## Question

A model quantum dot in a semiconductor channel has one spinless level, coupled equally to a hot lead L and a cold lead R. The level energy and both chemical potentials are zero. The lead temperatures are $T_L$ = 350 K and $T_R$ = 300 K. The leads are wide-band, with an assumed total level width $\Gamma$ = 25 meV and $\Gamma_L=\Gamma_R=\Gamma/2$; for comparison, $k_BT_R$ = 25.9 meV.

Use the generalised Kadanoff–Baym ansatz to find the steady power $P_R$ delivered to the cold lead. Count lead states with $|E|\le D$, where $D$ = 400 meV.

**Conventions.** $G^<(t,t')=i\langle c^\dagger(t')c(t)\rangle$ and $\rho(t)=-iG^<(t,t)$. With $\tau=t-t'$, $G(E)=\hbar^{-1}\int d\tau\,e^{iE\tau/\hbar}G(\tau)$. Power into a lead is positive. The ansatz is

$$G^<(t,t')=-G^R(t,t')\rho(t')+\rho(t)G^A(t,t').$$

Write $N(E)=-iG^<_{dd}(E)$ for the level $d$, $f_\alpha$ for the Fermi function of lead $\alpha$, and $\bar f=(f_L+f_R)/2$. The energy-resolved Meir–Wingreen formula for noninteracting leads gives

$$P_\alpha=\frac{\Gamma}{2h}\int_{-D}^{D}E\,[N(E)-f_\alpha(E)A(E)]\,dE,\qquad A(E)=\frac{\Gamma}{E^2+\Gamma^2/4}.$$

## Attempt (WRONG)

**Step 1.** The wide-band leads damp the level propagator:

$$G^R_{dd}(\tau)=-i\theta(\tau)e^{-\Gamma\tau/2\hbar}.$$

**Step 2.** Put this propagator and the level occupation $n$ into the ansatz:

$$G^<_{dd}(\tau)=i\,n\,e^{-\Gamma|\tau|/2\hbar}\quad\Rightarrow\quad N(E)=nA(E).$$

**Step 3.** The steady balance of particles gives

$$n=\int\frac{dE}{2\pi}\,\bar f(E)A(E)=\frac12,$$

because $\bar f-\tfrac12$ is odd and $A$ is even.

**Step 4.** Hence

$$P_R=\frac{\Gamma}{2h}\int_{-D}^{D}E\left[\tfrac12-f_R(E)\right]A(E)\,dE.$$

**Wrong answer:** $P_R$ = 3.06 × 10⁻⁸ W.

## The symptom

Apply Step 4 to the hot lead. Since $\tfrac12-f_\alpha=\tfrac12\tanh(E/2k_BT_\alpha)$, the integrand is non-negative for either lead. The hot lead therefore also gains energy, at a rate of 2.93 × 10⁻⁸ W.

The state is stationary, so the level energy and the coupling energy do not change. Lead states outside the window also have non-negative gains, so they cannot pay for the energy gained inside it. No external source acts on the system, yet its total energy rises.

The particle balance does not reveal the fault: $\int_{-D}^{D}(\tfrac12-f_\alpha)A\,dE=0$ for each lead.

## The faulty line

The fault is **Step 2**. The damped exponential in Step 1 is the correct level element of the propagator. It is not the propagator of a closed system, so it cannot be multiplied by $n$ alone. For $\tau>0$, the ansatz on the level and leads together has the level element

$$G^<_{dd}(t,t')=-G^R_{dd}(t,t')\,n(t')-\sum_k G^R_{dk}(t,t')\,\rho_{kd}(t').$$

Step 2 keeps the damping in the first term but drops the sum over lead states $k$. That sum carries the level–lead coherence.

## Mended derivation

**1. Use the undamped matrix propagator.** Let $h$ be the one-particle Hamiltonian of the level and both leads, and let $U(\tau)=e^{-ih\tau/\hbar}$. Then $G^R(\tau)=-i\theta(\tau)U(\tau)$. For $t>t'$, with initial time zero,

$$G^<(t,t')=iU(t)\rho(0)U^\dagger(t')=iU(t-t')\rho(t')=-G^R(t,t')\rho(t').$$

The case $t<t'$ follows by anti-Hermitian conjugation. The ansatz is thus exact for this one-body dynamics.

**2. Check the total energy.** From $i\hbar\dot\rho=[h,\rho]$, for leads with finitely many states,

$$\frac{d}{dt}\mathrm{Tr}(h\rho)=\frac{1}{i\hbar}\mathrm{Tr}(h[h,\rho])=0.$$

The continuum limit of the leads is taken afterwards.

**3. Find the level element.** Let the leads be filled with $f_L$ and $f_R$ before coupling, and let the initial level occupation decay. The stationary density matrix is then

$$\rho=\sum_{\alpha k}f_\alpha(\varepsilon_k)\,|\psi_{\alpha k}\rangle\langle\psi_{\alpha k}|,$$

where the scattering states obey $h|\psi_{\alpha k}\rangle=\varepsilon_k|\psi_{\alpha k}\rangle$. The Lippmann–Schwinger equation gives their level amplitude as $G^R_{dd}(\varepsilon_k)V_{\alpha k}$, with $V_{\alpha k}$ the tunnel coupling. Using $\Gamma_\alpha=2\pi\sum_k|V_{\alpha k}|^2\delta(E-\varepsilon_k)$,

$$N(E)=\sum_\alpha\Gamma_\alpha|G^R_{dd}(E)|^2f_\alpha(E)=\bar f(E)A(E).$$

This replaces $nA(E)$. In time, the restored sum contributes to $-iG^<_{dd}(\tau)$ the term

$$i\int\frac{dE}{2\pi}\sin\!\left(\frac{E\tau}{\hbar}\right)\left[\tfrac12-\bar f(E)\right]A(E),\qquad\tau>0.$$

It vanishes as $\tau\to0$, which is why the occupation $n$ was right.

**4. Find the power.** Since $\bar f-f_R=(f_L-f_R)/2$,

$$P_R=\frac1h\int_{-D}^{D}E\,\frac{\Gamma^2/4}{E^2+\Gamma^2/4}\,[f_L(E)-f_R(E)]\,dE=-P_L.$$

For $D\to\infty$, with $\psi$ the digamma function, the integral becomes

$$P_R=\frac{\Gamma^2}{4h}\left[\ln\frac{T_L}{T_R}+\psi\!\left(\frac12+\frac{\Gamma}{4\pi k_BT_L}\right)-\psi\!\left(\frac12+\frac{\Gamma}{4\pi k_BT_R}\right)\right].$$

At the stated window, the power differs from this limit by less than $10^{-4}$ of its value.

**Correct answer:** $P_R$ = 6.71 × 10⁻¹⁰ W, supplied by the hot lead.

## Size of the error

Subtracting the mended power from the wrong one leaves the same false gain in each lead:

$$Q=\frac{\Gamma}{2h}\int_{-D}^{D}E\left[\tfrac12-\bar f(E)\right]A(E)\,dE.$$

| Power | Damped attempt (W) | Mended result (W) |
|---|---:|---:|
| Into cold lead, $P_R$ | 3.06 × 10⁻⁸ | 6.71 × 10⁻¹⁰ |
| Into hot lead, $P_L$ | 2.93 × 10⁻⁸ | −6.71 × 10⁻¹⁰ |
| Sum | 5.99 × 10⁻⁸ | 0 |

The wrong $P_R$ is 45.6 times the correct one. Since $Q>P_R$, the error also reverses the sign of the hot-lead power. The integrand of $Q$ is non-negative, so a wider window cannot reduce the false gain.

Does the power into the cold lead settle as the window widens? The plot shows $P_R$ from the damped attempt and from the mended derivation against $D$, with $T_L$ = 350 K, $T_R$ = 300 K and $\Gamma$ = 25 meV held fixed. The mended power levels off, while the damped attempt keeps rising across the whole plotted range.

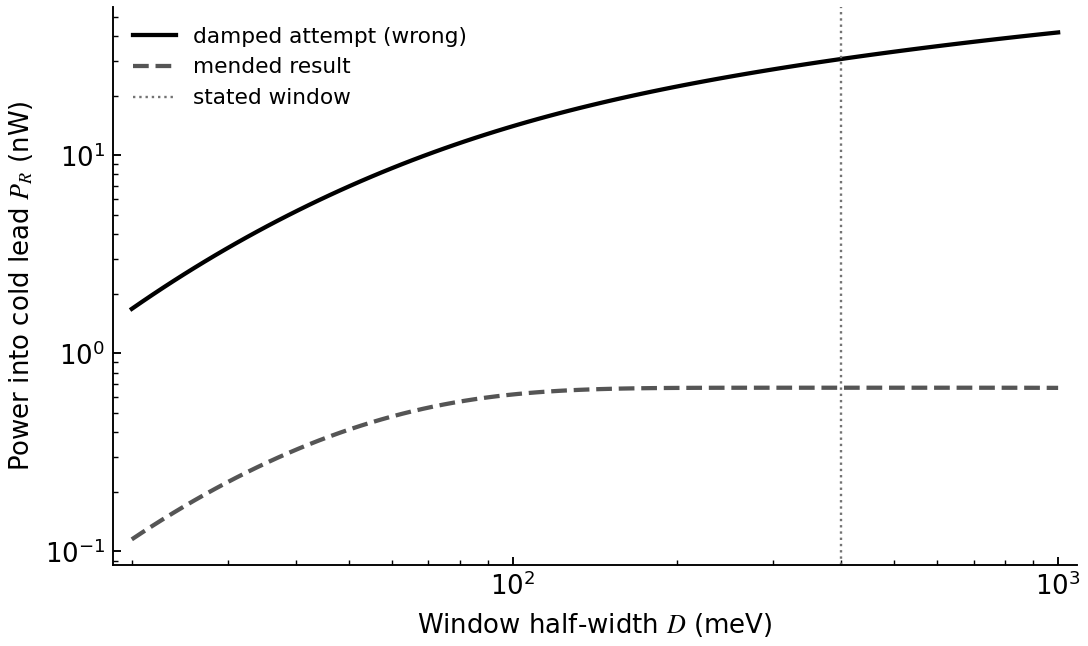

